\section{Minimum contamination that sustains a population of precipitates}

A closed crystal with $n$ metal-bearing precipitates per unit volume can hold all of them in equilibrium when its total metal concentration $C_t$ satisfies
\begin{equation}
C_t-C_\infty\;\ge\;\frac{4}{3}\,\frac{C_\infty b}{r_m},\qquad r_m^4=\frac{C_\infty b\,\Omega}{4\pi n}.
\label{eq:result}
\end{equation}
Here $C_\infty$ is the solubility at a flat precipitate surface, $b$ is the capillary length defined below, and $\Omega$ is the precipitate volume per metal atom. Below the bound, $n$ equal spheres all dissolve, even if $C_t$ exceeds $C_\infty$. The derivation combines a solubility that rises as a particle shrinks with a metal balance in which a growing particle empties its own surroundings.

\subsection{Premises and notation}

The model is iron silicide in silicon, with one particle on each occupied nucleation site. The premises are as follows.
\begin{enumerate}
\item The temperature $T$ and the pressure are fixed. No metal enters or leaves the volume, so $C_t$ is constant. An external sink is added in a later section.
\item Each precipitate is a sphere of fixed composition. Its interface energy per area, $\gamma$, is independent of direction and radius. Elastic energy and any energy of contact with the nucleation site are left out.
\item Dissolved metal forms a dilute solution of concentration $C$, with chemical potential $\mu=\mu_0+kT\ln C$. The silicon matrix supplies silicon to the silicide at a fixed chemical potential.
\item The inequality $C\,\Omega\ll 1$ holds: the matrix contains far less metal per volume than the precipitate.
\item No new particles nucleate. The number density $n$ can fall by dissolution but cannot rise.
\end{enumerate}
All concentrations count metal atoms per volume of crystal. The excess over the flat-surface solubility is written
\begin{equation}
S=C_t-C_\infty .
\end{equation}

\subsection{Step 1: solubility at a curved surface}

Add $dN$ metal atoms to a sphere of radius $r$. Its volume grows by $\Omega\,dN=4\pi r^2\,dr$, and its area grows by
\begin{equation}
dA=8\pi r\,dr=\frac{2\Omega}{r}\,dN .
\end{equation}
The interface energy therefore adds $2\gamma\Omega/r$ to the chemical potential of metal in the particle. At a flat surface this term vanishes and equilibrium requires $C=C_\infty$. At radius $r$ the dissolved metal must match the raised potential:
\begin{equation}
kT\ln\frac{C_{eq}(r)}{C_\infty}=\frac{2\gamma\Omega}{r}.
\end{equation}
With the capillary length
\begin{equation}
b=\frac{2\gamma\Omega}{kT}
\end{equation}
this becomes $C_{eq}(r)=C_\infty\exp(b/r)$. For $b/r\ll1$ the exponential is expanded to first order:
\begin{equation}
C_{eq}(r)=C_\infty\left(1+\frac{b}{r}\right).
\label{eq:gt}
\end{equation}
Equation \eqref{eq:gt} is the solubility law used from here on. The terms dropped from the exponential series are all positive, so \eqref{eq:gt} lies below the exponential law at every radius.

\subsection{Step 2: all radii are equal in equilibrium}

All particles share one matrix concentration $C$. A particle of radius $r_i$ neither grows nor shrinks when $C=C_{eq}(r_i)$. The function $C_{eq}(r)$ decreases strictly with $r$, so a given $C$ fits one radius. Every equilibrium with $n$ particles per volume therefore consists of equal spheres. Equality of the radii is a consequence of equilibrium and needs no separate premise.

\subsection{Step 3: metal balance}

The $n$ spheres occupy the volume fraction $\phi=\frac{4}{3}\pi n r^3$. The metal in matrix and precipitates adds up to
\begin{equation}
C_t=(1-\phi)\,C+\frac{\phi}{\Omega}
=C+\frac{\phi}{\Omega}\,(1-C\,\Omega).
\end{equation}
By premise 4 the last bracket is replaced by 1:
\begin{equation}
C_t=C+\frac{4\pi n}{3\Omega}\,r^3 .
\label{eq:balance}
\end{equation}
Setting $C=C_{eq}(r)$ and subtracting $C_\infty$ gives the equilibrium condition
\begin{equation}
S=g(r),\qquad g(r)=\frac{C_\infty b}{r}+\frac{4\pi n}{3\Omega}\,r^3 .
\label{eq:g}
\end{equation}
The first term of $g$ is the supersaturation that a particle of radius $r$ needs around it. The second is the metal stored in the particles. Small particles make the first term large, and large particles make the second term large. A radius that satisfies \eqref{eq:g} exists if $S$ is at least the minimum of $g$.

\subsection{Step 4: the minimum}

The first two derivatives are
\begin{equation}
g'(r)=-\frac{C_\infty b}{r^2}+\frac{4\pi n}{\Omega}\,r^2,\qquad
g''(r)=\frac{2C_\infty b}{r^3}+\frac{8\pi n}{\Omega}\,r .
\end{equation}
The second derivative is positive for all $r>0$, so $g$ is strictly convex and has at most one stationary point, which is its global minimum. Setting $g'(r_m)=0$ gives
\begin{equation}
r_m^4=\frac{C_\infty b\,\Omega}{4\pi n}.
\label{eq:rm}
\end{equation}
To evaluate $g(r_m)$, write the stored metal with the help of \eqref{eq:rm}:
\begin{equation}
\frac{4\pi n}{3\Omega}\,r_m^3=\frac{1}{3r_m}\,\frac{4\pi n\,r_m^4}{\Omega}
=\frac{1}{3}\,\frac{C_\infty b}{r_m}.
\end{equation}
Adding the supersaturation term $C_\infty b/r_m$ yields
\begin{equation}
S_{min}=g(r_m)=\frac{4}{3}\,\frac{C_\infty b}{r_m}
=\frac{4}{3}\,(C_\infty b)^{3/4}\left(\frac{4\pi n}{\Omega}\right)^{1/4}.
\label{eq:smin}
\end{equation}
This proves \eqref{eq:result}. At the threshold one quarter of the excess is stored in the particles and three quarters remain dissolved.

The last form of \eqref{eq:smin} shows the effect of dense nucleation sites. At fixed $C_\infty$, $b$ and $\Omega$, sixteen times as many particles double the required excess and halve $r_m$.

\subsection{Step 5: the two equilibrium radii}

Scale the radius as $u=r/r_m$ and the excess as $s=S\,r_m/(C_\infty b)$. Equation \eqref{eq:g} then contains no further parameter:
\begin{equation}
\frac{1}{u}+\frac{u^3}{3}=s .
\label{eq:scaled}
\end{equation}
The left side tends to infinity for $u\to0$ and for $u\to\infty$, and its minimum is $4/3$ at $u=1$. Strict convexity leaves three cases:
\begin{itemize}
\item For $s<4/3$ there is no equilibrium with $n$ particles.
\item For $s=4/3$ there is one, at $r=r_m$.
\item For $s>4/3$ there are two, at radii $r_-<r_m<r_+$.
\end{itemize}

\subsection{Step 6: which particles grow and which dissolve}

A rate law decides which of the two radii is maintained. Let $D$ be the diffusivity of the dissolved metal. Take the particle spacing to be much larger than $r$, and the concentration field around each particle to be steady and spherically symmetric. Let the surface be at local equilibrium. At distance $\rho$ from the centre, the solution of the steady diffusion equation with $c(r)=C_{eq}(r)$ and $c\to C$ far away is
\begin{equation}
c(\rho)=C-\bigl[C-C_{eq}(r)\bigr]\frac{r}{\rho}.
\end{equation}
The number of atoms arriving per time is
\begin{equation}
4\pi r^2 D\,\frac{dc}{d\rho}\bigg|_{\rho=r}=4\pi D r\,\bigl[C-C_{eq}(r)\bigr].
\end{equation}
Each atom adds the volume $\Omega$, so this rate equals $(4\pi r^2/\Omega)\,dr/dt$. Hence
\begin{equation}
\frac{dr}{dt}=\frac{D\Omega}{r}\,\bigl[C-C_{eq}(r)\bigr].
\label{eq:rate}
\end{equation}

Consider first spheres that start with equal radii. They obey the same equation and stay equal. Inserting \eqref{eq:balance} and \eqref{eq:gt} gives
\begin{equation}
\frac{dr}{dt}=\frac{D\Omega}{r}\,\bigl[S-g(r)\bigr].
\label{eq:equalrate}
\end{equation}
The sign of $S-g(r)$ settles the outcome.

\textbf{Above the bound.} Between $r_-$ and $r_+$ the bracket is positive and the particles grow towards $r_+$. Above $r_+$ it is negative and they shrink towards $r_+$. Below $r_-$ it is negative and they dissolve. The radius $r_+$ is thus stable against a common change of all radii, and $r_-$ is the smallest starting size from which equal particles avoid dissolution. An excess above $S_{min}$ sustains the population if the particles start larger than $r_-$.

\textbf{At the bound.} The bracket is negative on both sides of $r_m$. Particles larger than $r_m$ shrink towards it, and particles smaller than $r_m$ dissolve.

\textbf{Below the bound.} For every radius $S-g(r)\le S-S_{min}<0$. Multiplying \eqref{eq:equalrate} by $2r$ gives
\begin{equation}
\frac{d(r^2)}{dt}\le-2D\Omega\,(S_{min}-S).
\label{eq:shrink}
\end{equation}
Equal spheres of initial radius $r_0$ have all disappeared after a time of at most $r_0^2/[2D\Omega(S_{min}-S)]$. For $0<S<S_{min}$ this happens although the crystal is supersaturated with respect to a flat silicide surface.

\subsection{Step 7: unequal radii}

Let the radii differ, and let $r_1$ be the smallest. The stored metal is at least what $n$ spheres of radius $r_1$ would hold, so
\begin{equation}
C-C_{eq}(r_1)\le C_t-\frac{4\pi n}{3\Omega}\,r_1^3-C_{eq}(r_1)=S-g(r_1).
\end{equation}
Below the bound the right side is at most $S-S_{min}$. The smallest particle then obeys \eqref{eq:shrink} and disappears in a finite time. This lowers $n$ and, through \eqref{eq:smin}, lowers the bound. The argument repeats until the remaining number density satisfies the bound or no particle is left. Solving $S=S_{min}$ for the number density gives the largest population that a given excess $S>0$ can hold in equilibrium:
\begin{equation}
n_{max}=\frac{C_\infty b\,\Omega}{4\pi}\left(\frac{3S}{4C_\infty b}\right)^4 .
\label{eq:nmax}
\end{equation}
Complete dissolution below the bound is therefore a statement about equal spheres. In a population of unequal spheres, some of the larger ones can survive at a density of at most $n_{max}$.

Above the bound, small differences in size also matter. Take $N=nV$ particles in a volume $V$, all at an equilibrium radius $r$, and change each radius by a small $\delta_i$. To first order the matrix concentration changes by
\begin{equation}
\delta C=-\frac{4\pi r^2}{\Omega V}\sum_j\delta_j ,
\end{equation}
and \eqref{eq:rate} becomes
\begin{equation}
\frac{d\delta_i}{dt}=\frac{D\Omega}{r}\left[\frac{C_\infty b}{r^2}\,\delta_i-\frac{4\pi r^2}{\Omega V}\sum_j\delta_j\right].
\end{equation}
The prefactor $1/r$ contributes no term, because the bracket in \eqref{eq:rate} vanishes at equilibrium. Two kinds of change follow.
\begin{itemize}
\item If all $\delta_i$ are equal, they evolve at the rate $-(D\Omega/r)\,g'(r)$. This is negative at $r_+$, in agreement with Step 6.
\item If the $\delta_i$ add up to zero, they evolve at the rate
\begin{equation}
\lambda=\frac{D\,\Omega\,C_\infty b}{r^3}>0 .
\end{equation}
\end{itemize}
Differences in size thus grow at both equilibrium radii. Larger particles gain metal from smaller ones while the mean radius stays the same to first order. The state at $r_+$ persists if the spheres are exactly equal. With small initial differences it lasts for a time of order $1/\lambda$, multiplied by the logarithm of the ratio between $r_+$ and the initial difference. The bound is the condition for the equilibrium to exist, and it does not protect the population against coarsening.

\subsection{Step 8: effect of an external sink}

Let a sink at the wafer surface remove metal so slowly that $C_t$ and $C$ stay uniform and equal spheres follow their equilibrium radius $r_+$. Differentiating $S=g(r_+)$ gives
\begin{equation}
\frac{dr_+}{dS}=\frac{1}{g'(r_+)}>0 ,
\end{equation}
so the particles shrink as metal leaves. In the limit of a vanishing removal rate they reach $r_m$ when $S=S_{min}$. Any further loss removes the equilibrium, and the particles dissolve from the finite radius $r_m$. They release the stored quarter of the excess, and the matrix concentration rises from $C_\infty+\frac{3}{4}S_{min}$ to $C_\infty+S_{min}$. An external sink therefore clears equal internal precipitates before it has brought $C_t$ down to $C_\infty$.

\subsection{Numerical illustration: a model of iron silicide on dense sites}

The crystal is held at 1300 K and contains 10⁸ particles per cm$^3$. Its total metal concentration is 3.5 × 10¹⁴ cm$^{-3}$. The model parameters are assumed: a flat-surface solubility $C_\infty$ of 3 × 10¹⁴ cm$^{-3}$, an interface energy $\gamma$ of 0.2 J/m$^2$, and a precipitate volume $\Omega$ of 0.04 nm$^3$ per metal atom. The results belong to this model.

\textbf{Threshold.} The capillary length is $b=2\gamma\Omega/(kT)=$ 0.891 nm. Equation \eqref{eq:rm} gives $r_m=$ 9.61 nm, and \eqref{eq:smin} gives
\begin{equation}
S_{min}=\frac{4}{3}\,\frac{C_\infty b}{r_m},
\end{equation}
which is 3.71 × 10¹³ cm$^{-3}$. The minimum total contamination $C_\infty+S_{min}$ is 3.37 × 10¹⁴ cm$^{-3}$.

\textbf{State of the crystal.} The available excess $S$ is 5.00 × 10¹³ cm$^{-3}$, which is above the threshold. The scaled excess is $s=$ 1.80, and the two roots of \eqref{eq:scaled} correspond to $r_-=$ 5.55 nm and $r_+=$ 14.4 nm. Equal particles that start above $r_-$ approach $r_+$. They then store 3.15 × 10¹³ cm$^{-3}$ of metal and leave 3.19 × 10¹⁴ cm$^{-3}$ dissolved. By \eqref{eq:nmax}, the same excess could hold at most 3.29 × 10⁸ particles per cm$^3$ in equilibrium.

The level of the available excess $S$ cuts the curve $g(r)$ twice, at $r_-$ and $r_+$, whereas the level $S_{min}$ only touches it at its minimum. The plot shows $g(r)$ from \eqref{eq:g} and its two terms, the dissolved excess that falls with radius and the stored metal that rises, against the common particle radius. The temperature is fixed at 1300 K and the density at 10⁸ particles per cm$^3$, with $C_\infty$, $\gamma$ and $\Omega$ at the assumed values above.

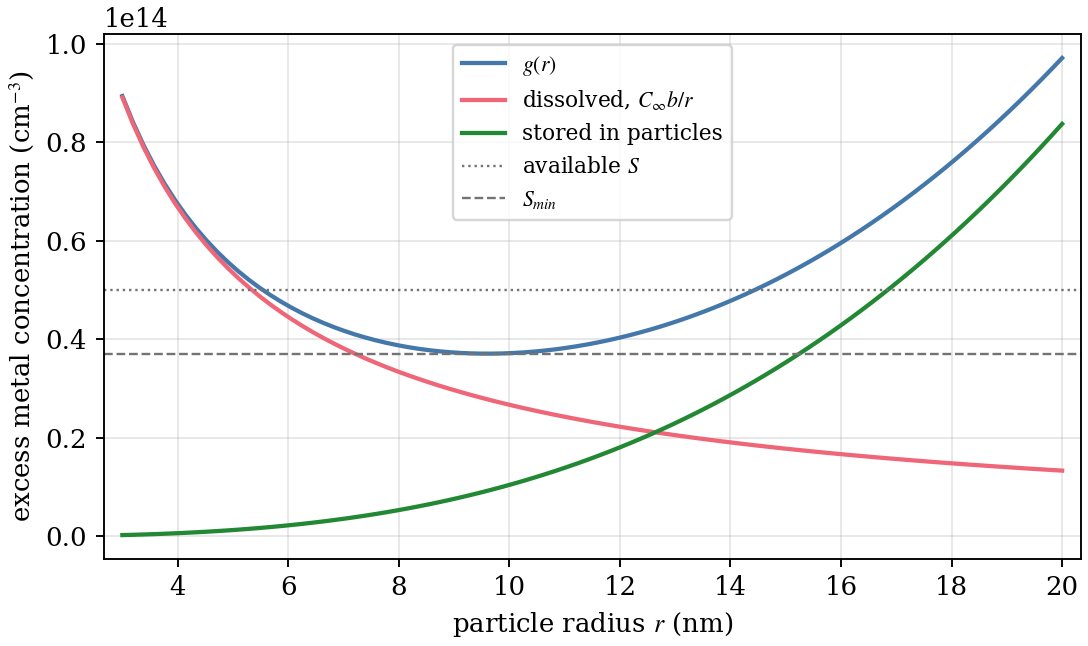

\textbf{Check of the premises.} The ratio $b/r_m$ is 0.0928. Minimising the balance numerically with the exponential solubility law in place of \eqref{eq:gt} gives a threshold excess of 3.84 × 10¹³ cm$^{-3}$, and the available excess exceeds this value too. The product $C\,\Omega$ is 1.3 × 10⁻⁸, and the ratio of $r_+$ to the mean spacing $n^{-1/3}$ is 6.7 × 10⁻⁴. Both are far below 1, as the metal balance and the rate law require.